Appendix: Temperature coefficient of avalanche breakdown limited by phonon scattering

Premises and conventions

The diode is a p-i-n structure whose intrinsic layer has a fixed width W and carries a uniform field of magnitude F. Impact ionisation takes place in this layer alone, and its coefficients depend on the local field. BV denotes the voltage across the intrinsic layer at breakdown, BV = F_B W, so it includes the built-in voltage. The elementary charge q is positive, T is the lattice temperature, and

x = ħω/(k_B T)

is the reduced energy of a single phonon mode. The ionisation coefficients, counted per unit length, have the Chynoweth form

electrons: α = A_n exp[−E_n/(q λ_n F)]
holes: β = A_p exp[−E_p/(q λ_p F)].

The prefactors A_n, A_p and the thresholds E_n, E_p are positive and depend on neither F nor T. Temperature enters through the mean free paths λ_n and λ_p.

Problem 1. Mean free path

A carrier emits phonons at a rate C(N + 1) per unit path and absorbs them at a rate CN. The constant C does not depend on temperature, and N is the thermal occupation of the mode. Find the mean free path λ(T).

Solution. The two rates add:

1/λ = C(2N + 1).

For phonons in equilibrium at temperature T, the Bose–Einstein law gives N = 1/(eˣ − 1). Hence

2N + 1 = (eˣ + 1)/(eˣ − 1) = coth(x/2).

As T → 0, N vanishes and λ tends to λ_0 = 1/C. The mean free path is therefore

λ(T) = λ_0 t(T), with t(T) = tanh[ħω/(2k_B T)].

Heating raises N and shortens λ. If electrons and holes scatter from the same mode with different constants C, their paths are λ_n = λ_n0 t and λ_p = λ_p0 t, with a common factor t.

Problem 2. Breakdown condition with unequal carriers

Electrons drift towards +z and holes towards −z in the layer 0 < z < W. Find the condition for a steady current that needs no injected carriers.

Solution. Let J_n and J_p be the magnitudes of the two current densities. Their sum J is independent of z in the steady state. Each ionisation event creates one electron and one hole, so

dJ_n/dz = αJ_n + βJ_p = (α − β)J_n + βJ.

No electrons enter at z = 0, which gives J_n(0) = 0. For α ≠ β the solution is

J_n(z) = βJ {exp[(α − β)z] − 1}/(α − β).

No holes enter at z = W, so J_n(W) = J. Inserting this gives exp[(α − β)W] = α/β, or

W M(α, β) = 1, with M(α, β) = (α − β)/ln(α/β).

For α = β the differential equation reduces to dJ_n/dz = αJ, and the boundary conditions give αW = 1. This is the same condition with M(α, α) = α, the limit of M as β → α.

The function M also has the integral form

M(α, β) = ∫₀¹ αᵘ β¹⁻ᵘ du,

which follows on writing the integrand as β exp[u ln(α/β)]. For 0 < u < 1 the integrand grows with α and with β. Thus M increases strictly with each coefficient.

Problem 3. Scaling of the breakdown voltage

Combine the two preceding results and find how BV depends on temperature.

Solution. Define the scaled field s = F t(T). Since λ_n F = λ_n0 s and λ_p F = λ_p0 s,

α = A_n exp[−E_n/(q λ_n0 s)]
β = A_p exp[−E_p/(q λ_p0 s)].

Temperature has disappeared from both coefficients except through s. Both increase with s, and so does M. As s rises from 0 to infinity, M rises from 0 to M(A_n, A_p). The breakdown condition therefore has one root s*, provided that

W M(A_n, A_p) > 1.

This root contains no temperature, because W, the prefactors, the thresholds and the low-temperature paths are fixed. It follows that F_B = s*/t(T), and

BV(T) = V_0 coth[ħω/(2k_B T)], with V_0 = s* W.

The voltage V_0 is the limit of BV as T → 0. For identical carriers, with common values A, E and λ_0, the condition αW = 1 gives

V_0 = E W/[q λ_0 ln(AW)], with AW > 1.

Unequal carriers change V_0 but leave the temperature factor unchanged.

Problem 4. Temperature coefficient

Find κ = (1/BV) dBV/dT, its sign, and the temperature at which it is largest.

Solution. The constant V_0 drops out of the logarithmic derivative. With ln BV = ln V_0 − ln tanh(x/2),

d ln BV/dx = −1/[2 sinh(x/2) cosh(x/2)] = −1/sinh x.

Since dx/dT = −x/T, the chain rule gives

κ = x/(T sinh x) = [ħω/(k_B T²)]/sinh[ħω/(k_B T)].

Both x and sinh x are positive, so κ is positive: the breakdown voltage rises on heating. Because sinh x > x for x > 0, the coefficient satisfies 0 < κ < 1/T. The product κT tends to 1 as x → 0.

To locate the maximum, write

κ = (k_B/ħω) x²/sinh x.

The derivative of ln κ with respect to x is 2/x − coth x. It vanishes where x coth x = 2. The derivative of x coth x is (sinh x cosh x − x)/sinh² x, which is positive because sinh x cosh x = sinh(2x)/2 > x. Thus x coth x rises from its limit 1 at x → 0 without bound, and the equation has one root,

x_m = 1.92.

The coefficient rises with temperature up to T_m = ħω/(k_B x_m) and falls above it.

Problem 5. GaAs p-i-n diode

(a) Evaluate κ at 300 K for a phonon energy of 36 meV.
(b) Replace this energy by the compiled longitudinal optical frequency of GaAs.
(c) Calculate BV for a model diode at 300 K and 400 K, and compare the change with a linear extrapolation.

Solution to (a). The reduced phonon energy is x = 1.39, and x/sinh x = 0.737. Division by T gives

κ = 0.00246 K⁻¹, or 0.246 percent per kelvin.

The maximum of κ lies at T_m = 218 K. The operating temperature is above T_m, so κ falls on further heating. Within the stated premises, κ requires no values for the thresholds, prefactors, low-temperature paths or layer width.

The maximum of κ becomes lower and moves to higher temperature as the phonon energy increases. The curves show κ against T for fixed phonon energies of 24, 36 and 48 meV, with vertical lines at T_m for the middle energy and at the operating temperature of 300 K.

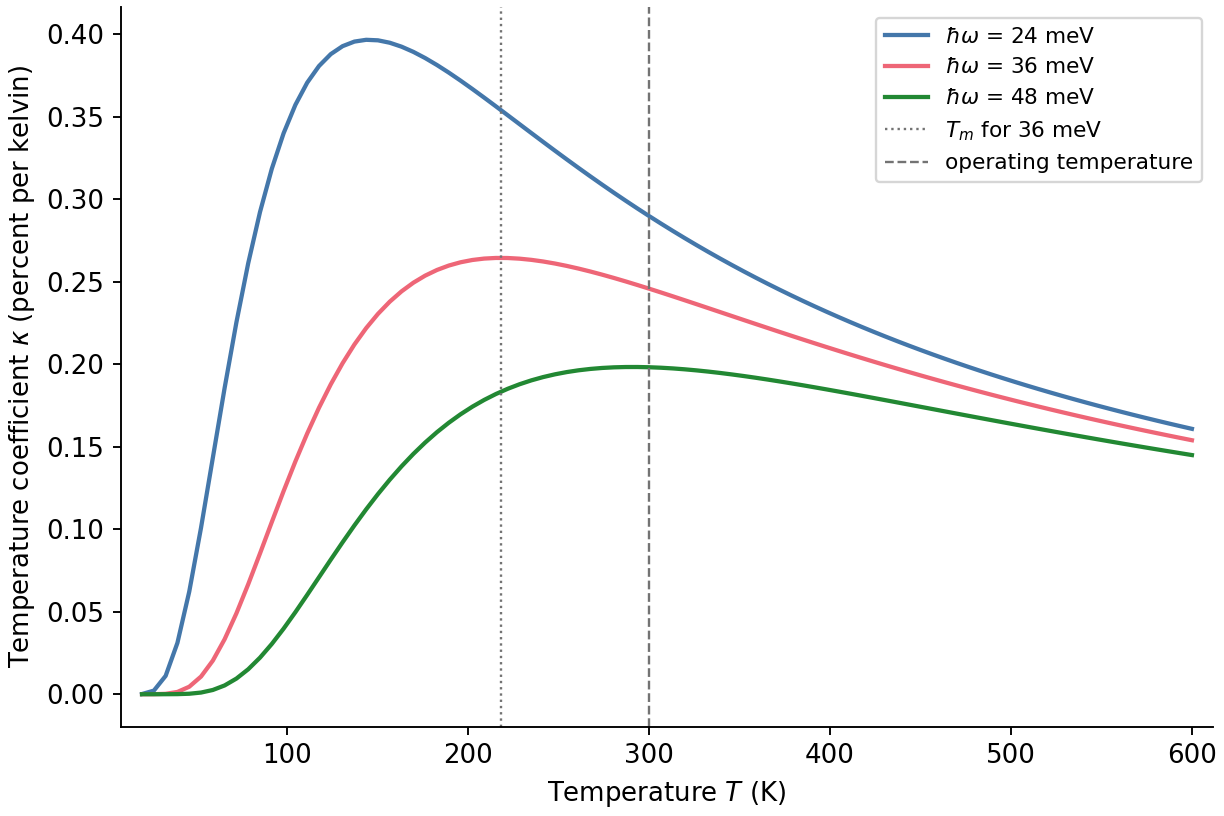

Solution to (b). The compiled frequency is 293 cm⁻¹ (Peng Han 2011, temperature not stated). Multiplication of this wavenumber by hc gives ħω = 36.3 meV. At 300 K the coefficient becomes 0.002445 K⁻¹, compared with 0.002458 K⁻¹ in part (a).

The direction of this change follows from

d ln(x/sinh x)/dx = 1/x − coth x < 0,

where the inequality uses x coth x > 1 from Problem 4. At fixed temperature, a larger phonon energy therefore gives a smaller coefficient.

Solution to (c). The model diode has these assumed parameters:

layer width: W = 1000 nm
prefactors: A_n = 0.1 nm⁻¹, A_p = 0.15 nm⁻¹
thresholds: E_n = 1.7 eV, E_p = 1.9 eV
low-temperature paths: λ_n0 = 10 nm, λ_p0 = 9 nm.

The phonon energy is that of part (a). These parameters satisfy W M(A_n, A_p) > 1, so a breakdown field exists. Solving W M(α, β) = 1 at 300 K gives αW = 1.35 and βW = 0.716. The corresponding voltages are

V_0 = 39.5 V
BV(300 K) = 65.6 V.

The local slope is κBV = 0.161 V/K. As a check on the derivative, the breakdown condition can be solved separately at 299 K and 301 K. The difference between the two voltages, divided by the temperature interval and by BV(300 K), gives 0.00246 K⁻¹, in agreement with part (a).

For a finite temperature change from T_1 to T_2, the scaling law gives

BV(T_2)/BV(T_1) = tanh[ħω/(2k_B T_1)]/tanh[ħω/(2k_B T_2)].

From 300 K to 400 K this ratio is 1.256, and BV rises to 82.4 V. Linear extrapolation with the coefficient at 300 K gives the smaller ratio 1 + κ(T_2 − T_1) = 1.246.

The sign of the difference follows from the slope. With v = x/2,

dBV/dT = (2k_B V_0/ħω)(v/sinh v)².

Heating lowers v, and v/sinh v increases as v decreases. The slope dBV/dT therefore grows with temperature, and the tangent at T_1 lies below the curve at T_2. The relative coefficient κ can fall over the same interval because BV in its denominator also grows.

The voltages in part (c) belong to the model diode with its assumed parameters. The coefficient in part (a) follows from the phonon energy, the temperature and the premises of fixed width, uniform field, constant prefactors and thresholds, and mean free paths of both carriers proportional to tanh[ħω/(2k_B T)]:

(1/BV) dBV/dT = [ħω/(k_B T²)]/sinh[ħω/(k_B T)] = 0.00246 K⁻¹ at 300 K.